# Why does a switch that needs several lost ligands start as a power of the dose?

I am modelling a metal-oxide resist made of tin-oxo clusters. Each cluster carries $n$ equivalent organic ligands, and exposure removes them independently. After a dose $D$ a given ligand is gone with probability $x=1-e^{-kD}$. I call a cluster "switched" once it has lost at least $m$ ligands.

How do I get the switched fraction as a function of dose, and why should it begin as $\binom{n}{m}(kD)^m$? I would also like to know where the curve is steepest, and what comes out for a Sn$_{12}$ cage with 12 butyl groups and $m=2$.

---

## Answer

The switched fraction is a binomial tail,

$$P_m(D)=\sum_{j=m}^{n}\binom{n}{j}x^j(1-x)^{n-j},\qquad x=1-e^{-kD},$$

and its first nonzero term in the dose is $\binom{n}{m}(kD)^m$. The power is $m$ because $m$ independent losses must coincide on one cluster, and the binomial coefficient counts the sets of ligands that can supply them.

### Premises and conventions

1. Every cluster starts with $n$ ligands attached, and $1\le m\le n$.
2. All clusters receive the same dose $D$, an energy per area.
3. A ligand still attached at dose $D$ is lost in the next increment $dD$ with probability $k\,dD$, to first order in $dD$. The constant $k$ is the same for all ligands and all doses, and has the unit of area per energy.
4. A lost ligand does not return.
5. The losses of different ligands on a cluster are statistically independent.

"Fraction" means the expected fraction of clusters. Since each cluster has the same probability $P_m$ of being switched, linearity of expectation makes the expected fraction equal to $P_m$.

I write $u=kD$ for the dimensionless dose.

### Step 1: one ligand

Let $S(D)$ be the probability that a chosen ligand is still attached. To survive to $D+dD$ it must survive to $D$ and then survive the increment:

$$S(D+dD)=S(D)\,(1-k\,dD).$$

Hence $dS/dD=-kS$. With $S(0)=1$ this gives $S=e^{-kD}$, so the loss probability is

$$x=1-e^{-u},\qquad 1-x=e^{-u}.$$

### Step 2: the whole cluster

Choose a particular set of $j$ ligands. By independence, the probability that these are lost and the other $n-j$ are kept is $x^j(1-x)^{n-j}$. There are $\binom{n}{j}$ such sets, and the corresponding events exclude one another. The probability of exactly $j$ losses is therefore

$$p_j=\binom{n}{j}x^j(1-x)^{n-j}.$$

Adding the mutually exclusive cases $j=m,\dots,n$ gives the sum stated at the top.

### Step 3: the sum as one integral

The sum has a simple derivative. Define

$$T_j=j\binom{n}{j}x^{j-1}(1-x)^{n-j},\qquad T_{n+1}=0.$$

The product rule gives

$$\frac{dp_j}{dx}=j\binom{n}{j}x^{j-1}(1-x)^{n-j}-(n-j)\binom{n}{j}x^{j}(1-x)^{n-j-1}.$$

Because $(n-j)\binom{n}{j}=(j+1)\binom{n}{j+1}$, the second term is $T_{j+1}$. Thus $dp_j/dx=T_j-T_{j+1}$, and the sum from $j=m$ to $n$ telescopes:

$$\frac{dP_m}{dx}=T_m=m\binom{n}{m}x^{m-1}(1-x)^{n-m}.$$

At $x=0$ no ligand is lost, so $P_m=0$ there. Integration yields

$$P_m=m\binom{n}{m}\int_0^x t^{m-1}(1-t)^{n-m}\,dt .$$

For the derivative with respect to dose, use $dx/du=e^{-u}=1-x$:

$$\frac{dP_m}{du}=m\binom{n}{m}(1-e^{-u})^{m-1}e^{-(n-m+1)u}.$$

This has a direct reading. Since $m\binom{n}{m}=(n-m+1)\binom{n}{m-1}$, the right-hand side equals $(n-m+1)\,p_{m-1}$. Clusters cross the threshold from the state with $m-1$ losses, and each of their $n-m+1$ remaining ligands can make the crossing.

### Step 4: the low-dose law, with bounds

In the integral of Step 3, $t$ runs from $0$ to $x$, so

$$(1-x)^{n-m}\le(1-t)^{n-m}\le 1.$$

Since $m\int_0^x t^{m-1}dt=x^m$, it follows that

$$\binom{n}{m}x^m(1-x)^{n-m}\le P_m\le\binom{n}{m}x^m.$$

To pass from $x$ to the dose, write $x=\int_0^u e^{-s}ds$. The integrand lies between $e^{-u}$ and $1$, so $u\,e^{-u}\le x\le u$. Inserting the lower bound on the left and the upper bound on the right gives

$$\boxed{\;e^{-nkD}\binom{n}{m}(kD)^m\;\le\;P_m\;\le\;\binom{n}{m}(kD)^m\;}$$

On the left, the exponent collects $mu$ from $x^m$ and $(n-m)u$ from $(1-x)^{n-m}$, which add to $nu$.

As $D\to0$ the factor $e^{-nkD}$ tends to 1. The ratio of $P_m$ to $\binom{n}{m}(kD)^m$ is squeezed to 1, which proves the low-dose law. The bounds also show what "low dose" means here: $nkD\ll1$ is sufficient. For $D>0$ and under the same premises, the leading term never underestimates the switched fraction.

### Step 5: the first correction

Expand the two factors in the dose derivative:

$$(1-e^{-u})^{m-1}=u^{m-1}\left[1-\frac{m-1}{2}u+O(u^2)\right],$$

$$e^{-(n-m+1)u}=1-(n-m+1)u+O(u^2).$$

The linear coefficients add to

$$-\left[\frac{m-1}{2}+n-m+1\right]=-\frac{2n-m+1}{2}.$$

Therefore

$$\frac{dP_m}{du}=m\binom{n}{m}\left[u^{m-1}-\frac{2n-m+1}{2}u^m+O(u^{m+1})\right].$$

Integrating term by term from $u=0$ gives

$$P_m=\binom{n}{m}u^m\left[1-\frac{m(2n-m+1)}{2(m+1)}u+O(u^2)\right].$$

For $m=1$ the bracket begins $1-nu/2$, in agreement with the expansion of $P_1=1-(1-x)^n=1-e^{-nu}$.

### Step 6: where the switch is steepest

For $m=1$ the curve $1-e^{-nu}$ starts with slope $n$ in $u$, and its slope falls from there. For $m\ge2$ the initial slope is zero, because $dP_m/du$ contains the factor $(1-e^{-u})^{m-1}$. Differentiating once more,

$$\frac{d^2P_m}{du^2}=\frac{dP_m}{du}\left[\frac{m-1}{e^u-1}-(n-m+1)\right].$$

For $u>0$ the prefactor is positive. The bracket decreases steadily from $+\infty$ to $-(n-m+1)$, so it changes sign once, from positive to negative. The slope is greatest where the bracket vanishes:

$$e^{u_*}=\frac{n}{n-m+1},\qquad D_*=\frac1k\ln\frac{n}{n-m+1}.$$

At this dose $x_*=1-e^{-u_*}=(m-1)/n$. The mean number of lost ligands is then $nx_*=m-1$, one short of the threshold.

### Step 7: twelve ligands, two losses

Now set $n=12$ and $m=2$, treating all 12 butyl groups of the cage as equivalent. It is quickest to subtract the two unswitched cases, zero losses and one loss:

$$P_2=1-e^{-12u}-12(1-e^{-u})e^{-11u}.$$

Collecting exponentials,

$$P_2=1-12e^{-11kD}+11e^{-12kD}.$$

The general expansion becomes

$$P_2=\binom{12}{2}(kD)^2\left[1-\frac{23}{3}kD+O\big((kD)^2\big)\right],$$

where $\binom{12}{2}$ is the number of ligand pairs, 66. The steepest point lies at $kD_*=\ln(12/11)$.

### Numerical illustration

Take a dose of 0.02 J/cm² and an assumed loss constant $k$ of 2 cm²/J. The results below belong to this model cage. The dimensionless dose is $kD=$ 0.0400, and a given butyl group is lost with probability $x=$ 0.0392.

| State of the cage | Fraction of clusters |
|---|---|
| no butyl group lost | 0.619 |
| one lost | 0.303 |
| two or more lost (switched) | 0.0782 |

The leading term $\binom{12}{2}(kD)^2$ gives 0.106 for the switched fraction. Including the first correction gives 0.0732. The full result lies between these two values.

Doubling the dose multiplies the switched fraction by 3.00. With a threshold of one lost ligand, the same doubling would multiply it by 1.62. The two-loss switch thus responds more strongly to this change of dose, although its factor is already below the low-dose value $2^2=4$.

The dose $D$ is varied along the horizontal axis of the plot, with both axes logarithmic and with $n=12$ and $k=$ 2 cm²/J held fixed. At low dose the full two-loss curve follows its leading term and rises more steeply than the one-loss curve. At higher dose it bends away below the leading term.

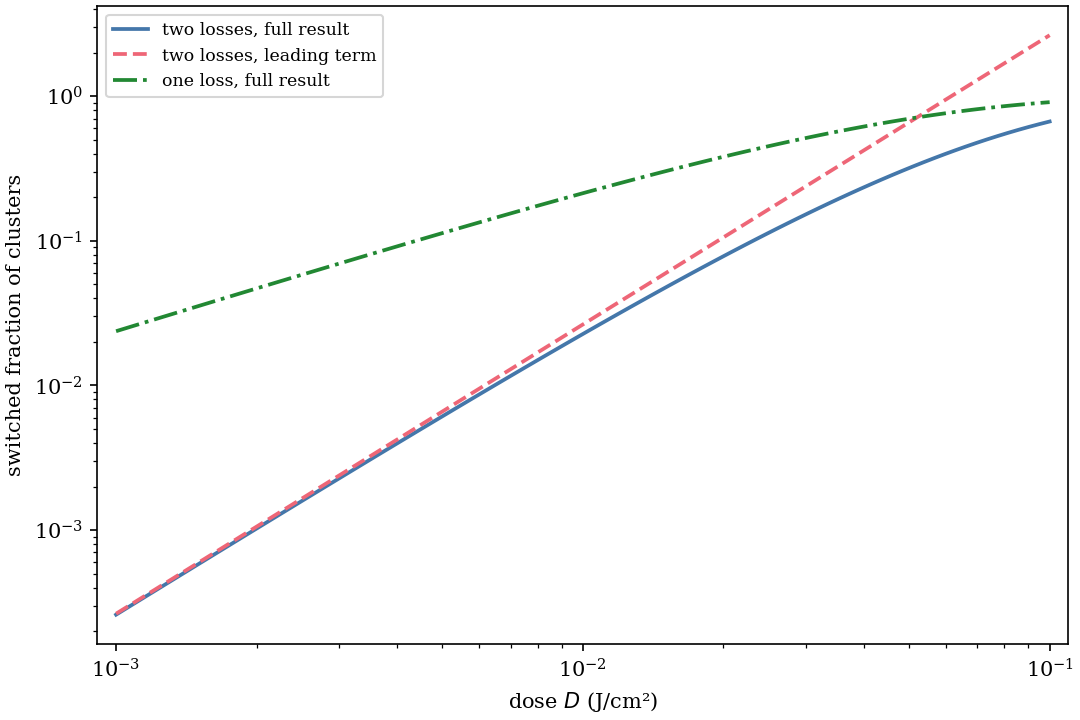

The curve is steepest at $D_*=$ 0.0435 J/cm². Solving $P_2=1/2$ numerically shows that half the clusters are switched at 0.0731 J/cm².